## Can I read target coverage from an indium line while the voltage drifts?

I deposit indium tin oxide from an In–Sn target in Ar/O₂ at constant current and monitor an indium line during the run. Take these example readings, in arbitrary units: $I_m$ = 100 with the target metallic (400 V), $I_p$ = 20 fully poisoned (320 V), and $I$ = 50 at my working point (360 V). What is the oxide coverage $\theta$?

## Answer

Take a model with fixed argon density, ion flux $J$, transport factor $\tau$, and yields $Y_m>Y_p$ of free indium atoms from metal and oxide. The indium density in the plasma is then

$$n_M=\tau J\,[Y_m(1-\theta)+Y_p\theta].\tag{1}$$

### A wrong attempt

Write, with one constant $C$ for all three states,

$$I=Cn_M.\tag{2}$$

Then $I$ is linear in $\theta$, giving the **wrong** answer

$$\theta_{\rm wrong}=\frac{I_m-I}{I_m-I_p}=0.625.$$

### The symptom

The same reasoning predicts a constant argon line, since the argon density is fixed. In the model plasma specified below, that line falls to 51% of its metallic-state value at the working point and to 31% on full poisoning. Checking the endpoints reveals nothing: the formula returns 0 and 1 there by construction.

### The faulty line

It is (2). For a uniform, optically thin plasma with electron-impact excitation from the ground state and radiative decay,

$$I=K\,n_e\,k(T_e)\,n_M,$$

where $K$ is constant and $k$ is the excitation rate coefficient. So $C$ contains the electron density $n_e$ and temperature $T_e$, whose changes with voltage were ignored.

### The mended derivation

Assume Maxwellian electrons, with $T_e$ in energy units, and a cross-section equal to $\sigma_0$ above a threshold $E$ and zero below. Then

$$k=\sigma_0\sqrt{\frac{8}{\pi m_eT_e^3}}\int_E^\infty\varepsilon\,e^{-\varepsilon/T_e}\,d\varepsilon=\sigma_0\sqrt{\frac{8T_e}{\pi m_e}}\left(1+\frac{E}{T_e}\right)e^{-E/T_e}.$$

Define the excitation factor relative to the metallic state, and the corrected signal:

$$g=\frac{n_ek(T_e)}{n_{e,m}k(T_{e,m})},\qquad S=\frac{I}{g}.$$

Now $S\propto n_M$, so (1) gives $S=S_m(1-\theta)+S_p\theta$, and

$$\boxed{\theta=\frac{S_m-S}{S_m-S_p}}$$

With $g$ and the endpoints known, an intensity error $\delta I$ produces

$$\delta\theta=-\frac{\delta I}{g\,(S_m-S_p)}.$$

At constant excitation, $g=1$ in every state, and these reduce to $\theta=(I_m-I)/(I_m-I_p)$ and $|\delta\theta|=|\delta I|/(I_m-I_p)$.

### The size of the error

Assume thresholds of 3 eV for the indium line and 13 eV for the argon line, and the following assumed $n_e$ and $T_e$ at the three voltages. The results belong to this model.

| State | Voltage (V) | $n_e/n_{e,m}$ | $T_e$ (eV) | $g$ (indium) | $S$ |
|---|---|---|---|---|---|
| Metallic | 400 | 1 | 3.0 | 1 | 100 |
| Working | 360 | 0.8 | 2.7 | 0.717 | 69.7 |
| Poisoned | 320 | 0.7 | 2.5 | 0.575 | 34.8 |

The coverage is **$\theta$ = 0.464**. The wrong attempt overestimates it by 0.16, or 35% of its value. An assumed reading error of 1 unit shifts $\theta$ by 0.021 in magnitude, so the bias is 7.5 times as large.

Dividing by the argon line instead of by $g$ cancels $n_e$, but leaves a dependence on $T_e$ because the thresholds differ. Here that overcorrects, giving a coverage of 0.061.

How closely must the threshold of a reference line match that of indium? The plot shows the coverage inferred by dividing by a line from a gas of fixed density, against that line's threshold, with the readings, $n_e$ and $T_e$ held at the values above. The curve meets the correct $\theta$ = 0.464 where the threshold equals indium's 3 eV and falls ever further below it as the threshold rises, until at argon's 13 eV, the right edge, the error is larger than with no correction at all.

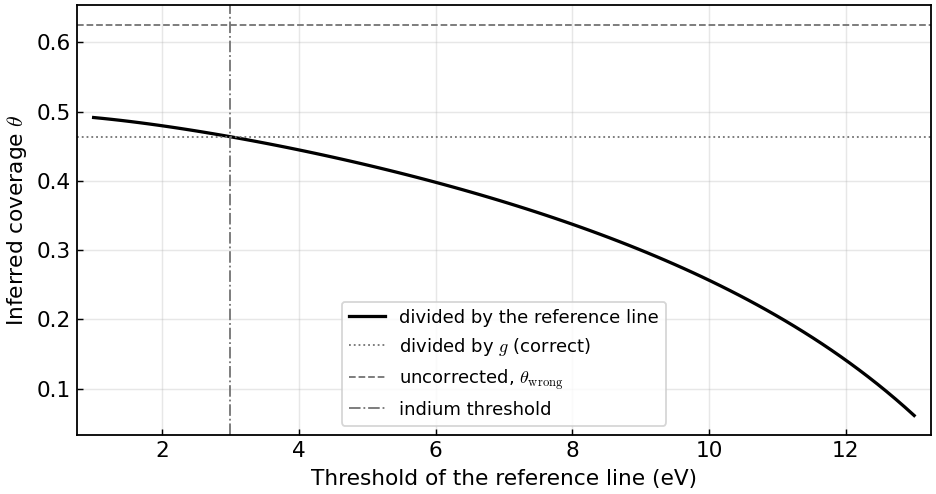

